Diffusion and aperture MTF of a pixel array: comments on the word "thick"

The result under comment. Light enters through a depletion layer of depth W and goes on into a thick neutral layer. With absorption coefficient α, diffusion length L₀ and spatial frequency f (cycles per length),

MTF_diff(f) = [1 − exp(−αW)/(1 + αL)] / [1 − exp(−αW)/(1 + αL₀)],
1/L² = 1/L₀² + (2πf)².

A pixel of active width a contributes the further factor sin(πfa)/(πfa). At pitch p the Nyquist frequency is 1/(2p), so full fill, a = p, makes this factor 2/π.

Premises kept throughout: steady state and linear response; uniform diffusion coefficient D and lifetime τ, with L₀² = Dτ; no field in the neutral layer; a single pass of the light; no reabsorption of emitted light. The depletion edge is a continuous plane that collects every minority carrier reaching it. Carriers cross the depletion layer without lateral shift.

[1] Beside "1/L² = 1/L₀² + (2πf)²"

Let y run along the array and x run into the neutral layer from the depletion edge. Illumination varying as cos(2πfy) produces an excess density P(x) cos(2πfy). The lateral second derivative multiplies this by −(2πf)², so the diffusion equation becomes

D(P″ − κ²P) + G(x) = 0, κ² = 1/L₀² + (2πf)² = 1/L².

Here G is the amplitude of the generation rate. Lateral diffusion thus acts on the amplitude like an added loss rate D(2πf)².

[2] Beside "carriers collected from depth x"

P need not be found. Let the neutral layer end at x = d, at a face where no carriers recombine, so that P′(d) = 0. At the depletion edge P(0) = 0. Choose φ with φ″ = κ²φ, φ(0) = 1 and φ′(d) = 0. Multiply the diffusion equation by φ and integrate by parts twice. The boundary terms leave

D P′(0) = ∫₀ᵈ φ(x) G(x) dx.

The left side is the collected flux, so φ(x) is the weight of a carrier freed at depth x:

φ(x) = cosh[κ(d − x)]/cosh(κd).

[3] Beside "thick": where the assumption enters

It enters twice. Letting d → ∞ turns φ into exp(−κx), which removes carriers returned by the far face. It also extends the absorption integral to infinity, so that every photon is absorbed. Per photon entering the neutral layer, the collected amplitude is then

F∞ = ∫₀^∞ α exp(−αx) exp(−κx) dx = α/(α + κ) = αL/(1 + αL).

Per photon entering the depletion layer, the response is

η = 1 − exp(−αW) + exp(−αW) F.

With F = F∞ this is 1 − exp(−αW)/(1 + αL). Dividing by its value at f = 0 gives the quoted MTF_diff.

[4] Beside "thick" again: the first correction

For finite d the integral of α exp(−αx) φ(x) from 0 to d is

F = α[α − κ tanh(κd) − α exp(−αd)/cosh(κd)]/(α² − κ²).

At κ = α the limit is taken. Set q = exp(−2κd). Then 1 − tanh(κd) = 2q/(1 + q) and 1/cosh(κd) = 2 exp(−κd)/(1 + q). Subtracting F∞ gives

F − F∞ = Δ₁/(1 + q),
Δ₁ = 2α[κ exp(−2κd) − α exp(−(α + κ)d)]/(α² − κ²).

Since 1/(1 + q) = 1 − q + q² − …, Δ₁ is the first correction, and the factor 1/(1 + q) sums all the later ones. For κ < α the first part of Δ₁ is positive and the second part is negative.

The response changes by exp(−αW) Δ₁ in the numerator of the MTF and, with κ = 1/L₀, in the denominator. The largest q belongs to f = 0, where q = exp(−2d/L₀). A short L at high frequency therefore does not make the layer thick: d must be compared with L₀ as well.

[5] Beside "planar InGaAs array": the size

Take a model array at 1.55 µm, lit from the depleted side. The wavelength enters through α. All layer values are assumed: α = 0.7 µm⁻¹, W = 1 µm, d = 2 µm, L₀ = 50 µm, and pitch p = 15 µm with full fill. At Nyquist, L = 4.75 µm.

Response η at f = 0:
thick layer: 0.986
with Δ₁: 0.777
with the full correction: 0.877

Response η at Nyquist:
thick layer: 0.885
with Δ₁: 0.850
with the full correction: 0.861

MTF_diff at Nyquist:
thick layer: 0.898
with Δ₁: 1.09
with the full correction: 0.981

The first correction changes MTF_diff by 0.196 and carries it above 1. That cannot be right, because φ falls at every depth x > 0 as κ grows: the derivative of ln φ with respect to κ is (d − x) tanh[κ(d − x)] − d tanh(κd), which is negative. The fault lies in cutting the series, since q = 0.923 at f = 0. Keeping the factor 1/(1 + q) makes the change 0.0832.

The finite layer lowers the response at both frequencies, but lowers it more at f = 0, so the ratio rises. The diffusion loss 1 − MTF_diff drops from 0.102 to 0.0192; the thick formula overstates it by a factor of 5.34. With the aperture factor 2/π, the product at Nyquist rises from 0.571 to 0.624.

[6] Beside the small loss: start from the thin side

When κd is small, expand φ in κ instead:

φ(x) ≈ 1 − κ²(xd − x²/2).

Weighting the bracket with α exp(−αx) from 0 to d gives the area

J = d/α − [1 − exp(−αd)]/α² − (d²/2) exp(−αd).

The response is then η ≈ 1 − exp[−α(W + d)] − exp(−αW) κ²J. In the ratio η(f)/η(0), to first order in κ², the 1/L₀² parts cancel:

1 − MTF_diff ≈ (2πf)² J exp(−αW)/{1 − exp[−α(W + d)]}.

For the model array this gives a loss of 0.0205 at Nyquist, against 0.0192 from the full expression. To this order the loss depends on d, W and α, and the diffusion length has dropped out.

Neutral-layer thickness d is varied in the plot of the diffusion loss at Nyquist, with α = 0.7 µm⁻¹, W = 1 µm, L₀ = 50 µm and p = 15 µm held fixed. The full expression follows the thin-layer approximation at small d, then bends away from it and levels off close to the thick-layer value, slightly above it. The model array lies on the thin side of this crossover.

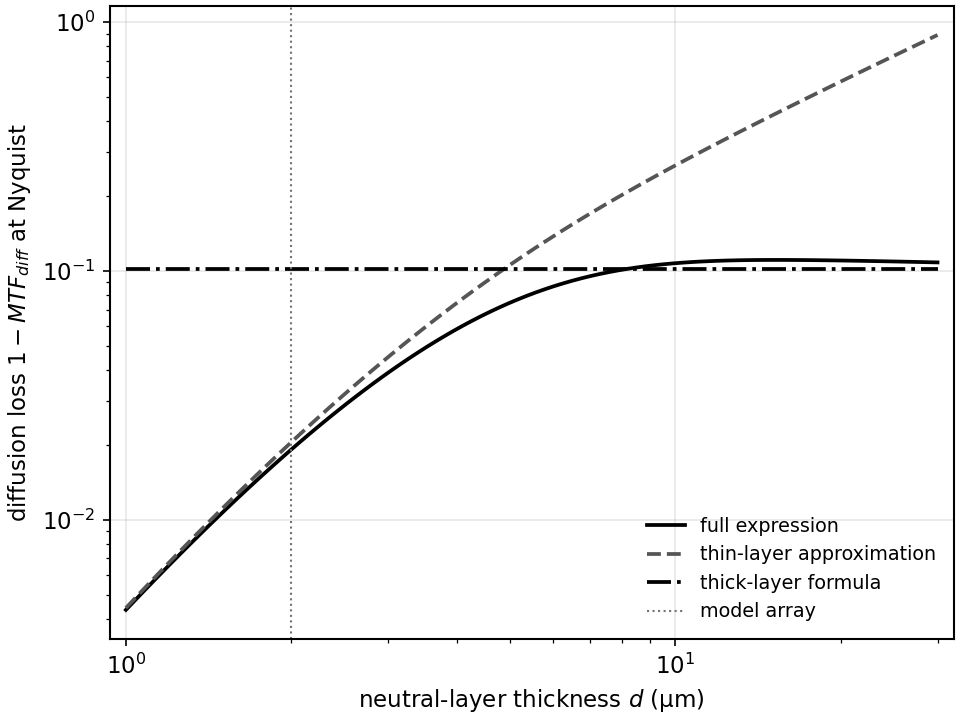

